\section*{Fermi--Dirac correction to the Kennedy--Murley--Kleinfelder inversion}

\subsection*{Statement}

The Kennedy--Murley--Kleinfelder (KMK) inversion turns a majority-carrier profile $n(x)$, the quantity sought in capacitance profiling, into the net density $N(x)$ of ionized dopants. Here $n(x)$ is taken as known, and three premises hold throughout.
\begin{enumerate}
\item The material is n-type, varies along $x$ alone and is in equilibrium at a uniform temperature $T$, so the Fermi level $E_F$ is constant.
\item The permittivity $\varepsilon$ is uniform. The space charge consists of electrons and ionized dopants; holes are omitted.
\item The conduction band is parabolic and rigid: its effective density of states $N_c$ is uniform, and its edge follows the electrostatic potential $\psi$ as $E_c=E_{c0}-q\psi$.
\end{enumerate}
Equations are in SI units, $q>0$ is the elementary charge, $k$ is Boltzmann's constant and a prime denotes $d/dx$. With the further assumption of Boltzmann statistics, the dopant density is given by the KMK formula
\begin{equation}
N_{\mathrm K}=n-\lambda\left(\frac{n'}{n}\right)',\qquad \lambda=\frac{\varepsilon kT}{q^2}.
\label{eq:kmk}
\end{equation}
Since $\lambda/n$ is the square of the local Debye length, $N_{\mathrm K}-n$ is called the Debye term below.

When Boltzmann statistics is replaced by Fermi--Dirac statistics, the first correction for $n\ll N_c$ is
\begin{equation}
\delta N\equiv N-N_{\mathrm K}=-\ell^2 n''+O(N_c^{-2}),\qquad
\ell^2=\frac{\varepsilon kT}{2\sqrt2\,q^2N_c}.
\label{eq:main}
\end{equation}
For an implant on a uniform background in an unbounded crystal, $N_{\mathrm K}$ has the true dose and the true centroid. Its variance $\sigma_{\mathrm K}^2$ exceeds the true variance $\sigma^2$ by an amount that, at first order, is independent of dose and shape:
\begin{equation}
\sigma_{\mathrm K}^2-\sigma^2=2\ell^2+O(N_c^{-2}).
\label{eq:var}
\end{equation}
For the model phosphorus implant in silicon specified in the last section, the correction at the peak is $1.5\,\%$ of the Debye term and $0.022\,\%$ of the dopant density.

\subsection*{Where the assumption enters}

Poisson's equation under premise 2 reads $\varepsilon\psi''=-q(N-n)$. Define the reduced Fermi level $\eta=(E_F-E_c)/kT$. Premises 1 and 3 give $\eta''=q\psi''/kT$, so that
\begin{equation}
N=n-\lambda\eta''.
\label{eq:core}
\end{equation}
No occupation law has been used so far. The statistics enters when $\eta$ is expressed through $u=n/N_c$. Boltzmann statistics sets $\eta=\ln u$, hence $\eta'=n'/n$, and Eq.~\eqref{eq:core} becomes Eq.~\eqref{eq:kmk}.

Fermi--Dirac statistics in a parabolic band gives instead
\begin{equation}
u=\mathcal F_{1/2}(\eta),\qquad
\mathcal F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{t^j\,dt}{1+e^{t-\eta}}.
\label{eq:fd}
\end{equation}
Because $d\mathcal F_{1/2}/d\eta=\mathcal F_{-1/2}>0$, the density increases monotonically with $\eta$, and $n'/n=\eta'\mathcal F_{-1/2}/\mathcal F_{1/2}$. Equation~\eqref{eq:core} then takes the form
\begin{equation}
N=n-\lambda\left(G\,\frac{n'}{n}\right)',\qquad
G=\frac{\mathcal F_{1/2}(\eta)}{\mathcal F_{-1/2}(\eta)},
\label{eq:full}
\end{equation}
which holds at any degeneracy under premises 1--3. The Boltzmann assumption amounts to setting $G=1$.

\subsection*{Proof of the first correction}

For $y=e^\eta<1$, expanding the integrand of Eq.~\eqref{eq:fd} in powers of $y$ and integrating term by term gives
\begin{equation}
u=y-\frac{y^2}{2^{3/2}}+\frac{y^3}{3^{3/2}}-\cdots .
\end{equation}
Reversion of this series yields
\begin{equation}
y=u+\frac{u^2}{2^{3/2}}+\left(\frac14-\frac{1}{3^{3/2}}\right)u^3+\cdots .
\end{equation}
Taking the logarithm gives the departure $g$ from the Boltzmann relation:
\begin{equation}
g(u)\equiv\eta-\ln u=a_1u+a_2u^2+O(u^3),\qquad
a_1=\frac{1}{2\sqrt2},\quad a_2=\frac{3}{16}-\frac{\sqrt3}{9}.
\label{eq:g}
\end{equation}
Subtracting Eq.~\eqref{eq:kmk} from Eq.~\eqref{eq:core} leaves
\begin{equation}
\delta N=-\lambda\,\frac{d^2g}{dx^2}
=-\frac{a_1\lambda}{N_c}\,n''-\frac{a_2\lambda}{N_c^2}\,(n^2)''+O(N_c^{-3}).
\label{eq:diff}
\end{equation}
The first term is Eq.~\eqref{eq:main}, with $\ell^2=a_1\lambda/N_c$. It is positive where $n$ is concave, so the KMK formula underestimates the dopant density at a carrier maximum with $n''<0$.

At such a maximum $n'=0$, and Eqs.~\eqref{eq:kmk} and \eqref{eq:full} reduce to $N_{\mathrm K}-n=-\lambda n''/n$ and $N-n=-\lambda Gn''/n$. With $G=u\,d\eta/du$, the correction relative to the Debye term is therefore
\begin{equation}
\frac{\delta N}{N_{\mathrm K}-n}=G-1=a_1u+2a_2u^2+O(u^3).
\label{eq:ratio}
\end{equation}

\subsection*{Proof of the moment relations}

Let the background density be $N_b$, and let $N-N_b$, $n-N_b$ and their derivatives decay at least exponentially as $|x|\to\infty$. The dose is $\Phi=\int(N-N_b)\,dx$, with integrals taken over the whole line. Centroid and variance are those of the distribution $(N-N_b)/\Phi$, and the origin is placed at the centroid. The moments of $N_{\mathrm K}$ are defined in the same way.

Integrating Eq.~\eqref{eq:core}, with $\eta'\to0$ at both ends, gives overall neutrality:
\begin{equation}
\int(n-N_b)\,dx=\Phi .
\label{eq:neutral}
\end{equation}
Put $u_b=N_b/N_c$ and $h(x)=g(u(x))-g(u_b)$, so that $N_{\mathrm K}-N=\lambda h''$ and $h$ vanishes at infinity. Integration by parts gives $\int h''dx=0$ and $\int xh''dx=0$, which proves that dose and centroid are unchanged. Two integrations by parts give $\int x^2h''dx=2\int h\,dx$, so
\begin{equation}
\sigma_{\mathrm K}^2-\sigma^2=\frac{2\lambda}{\Phi}\int
\left[a_1(u-u_b)+a_2(u^2-u_b^2)+\cdots\right]dx .
\label{eq:moment}
\end{equation}
By Eq.~\eqref{eq:neutral} the first term equals $2a_1\lambda/N_c=2\ell^2$, which proves Eq.~\eqref{eq:var}.

The second term can be bounded without solving for $n$. Suppose $N_b\le N\le N_0$. At a maximum of $n$ one has $\eta''\le0$, and Eq.~\eqref{eq:core} gives $n\le N$; at a minimum it gives $n\ge N$. Hence $N_b\le n\le N_0$ everywhere, and $N_0\ll N_c$ suffices for $u\ll1$. Since $u^2-u_b^2=(u+u_b)(u-u_b)$ with $u-u_b\ge0$, the ratio $r$ of the second term of Eq.~\eqref{eq:moment} to the first obeys
\begin{equation}
|r|\le\frac{|a_2|}{a_1}\,\frac{N_0+N_b}{N_c}.
\label{eq:bound}
\end{equation}

\subsection*{Size for a Gaussian phosphorus implant in silicon}

The model is an unbounded silicon crystal obeying premises 1--3, with all donors ionized and distributed as
\begin{equation}
N(x)=N_b+N_p\,e^{-x^2/2\sigma^2},\qquad N_p=\frac{\Phi}{\sqrt{2\pi}\,\sigma}.
\end{equation}
The conditions are $\Phi=10^{13}\ \mathrm{cm^{-2}}$, $\sigma=30\ \mathrm{nm}$, $N_b=10^{15}\ \mathrm{cm^{-3}}$ and $T=300\ \mathrm{K}$. The static relative permittivity is $11.7$ (compiled value, Ioffe Institute). The effective density of states is an assumed parameter, $N_c=3 \times 10^{19}\ \mathrm{cm^{-3}}$, so the sizes of the correction are those of the model. These inputs give $\ell=0.444\ \mathrm{nm}$ and a peak density $N_0=N_b+N_p=1.33 \times 10^{18}\ \mathrm{cm^{-3}}$, for which $N_0/N_c=0.0444$.

Equation~\eqref{eq:main} requires the curvature of the carrier profile. Since $\delta N$ is already of first order in $1/N_c$, this curvature may be found from the Boltzmann relation $n=N+\lambda(\ln n)''$. Near the peak, iteration from $n=N$ generates an expansion in
\begin{equation}
\beta=\frac{\lambda}{N_0\sigma^2}=0.0140,
\end{equation}
whose first step is $n=N+\lambda(\ln N)''$. With $w=N_p/N_0$,
\begin{equation}
\ln\frac{N}{N_0}=-\frac{w\,x^2}{2\sigma^2}+\frac{w(1-w)\,x^4}{8\sigma^4}+O(x^6),
\end{equation}
and therefore
\begin{equation}
n(0)=N_0(1-w\beta),\qquad
n''(0)=-\frac{N_p}{\sigma^2}\left[1-3(1-w)\beta\right].
\label{eq:peak}
\end{equation}
Terms of relative order $\beta^2$ and $\ell^2/\sigma^2$ are dropped from these two expressions. Inserting them in Eqs.~\eqref{eq:kmk} and \eqref{eq:main} gives the following values at the peak.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Formula & Value ($\mathrm{cm^{-3}}$)\\
\hline
Carrier density & $n(0)$ & $1.31 \times 10^{18}$\\
Debye term & $-\lambda n''(0)/n(0)$ & $1.88 \times 10^{16}$\\
Fermi--Dirac correction & $-\ell^2n''(0)$ & $2.9 \times 10^{14}$\\
\hline
\end{tabular}
\end{center}

The correction is $a_1n(0)/N_c=1.547\,\%$ of the Debye term. For the same $n(0)$, the unexpanded Fermi--Dirac integrals in Eq.~\eqref{eq:ratio} give $G-1=1.545\,\%$. Relative to the dopant density, the correction at lowest order in $\beta$ is
\begin{equation}
\frac{\delta N(0)}{N_0}=w\,\frac{\ell^2}{\sigma^2}=2.2 \times 10^{-4}.
\end{equation}
For $N_b\ll N_p\ll N_c$ and $\beta\ll1$, this fraction is thus independent of the dose, while the ratio to the Debye term grows in proportion to the dose.

The first-order line $a_1u$ stays close to the full result $G-1$ up to $u\approx1$ in the plot of this ratio at a carrier maximum against $u=n/N_c$, on which alone it depends. The line is too high by only $2.8\,\%$ of the full value at $u=1$; at stronger degeneracy it overshoots increasingly, while the second-order form of Eq.~\eqref{eq:ratio} falls short. The peak of the model implant, marked at $u=0.0437$, lies well inside the range where the first order suffices.

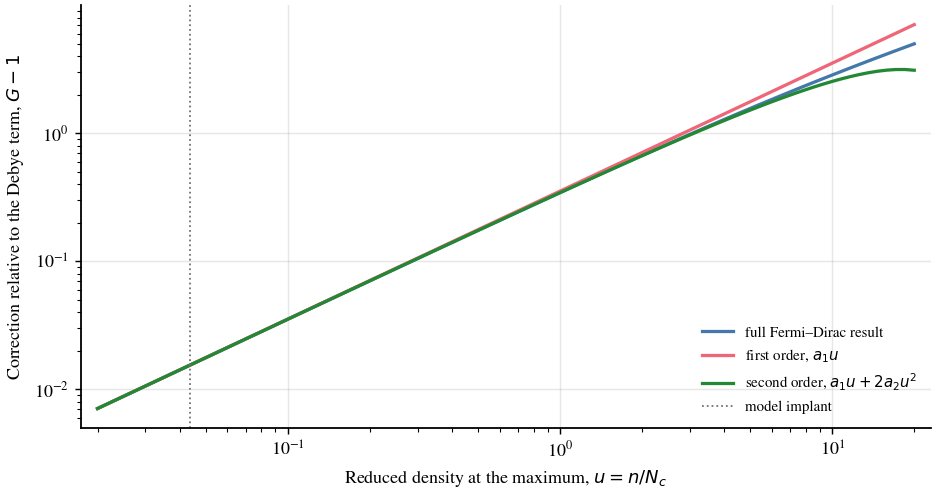

The variance of the KMK profile is too large by $2\ell^2=0.394\ \mathrm{nm^2}$, and Eq.~\eqref{eq:bound} limits the second-order term to a fraction $6.2 \times 10^{-4}$ of this shift. In the model, the Boltzmann assumption therefore overstates the straggle of $30\ \mathrm{nm}$ by $\sigma_{\mathrm K}-\sigma\simeq\ell^2/\sigma=0.0066\ \mathrm{nm}$.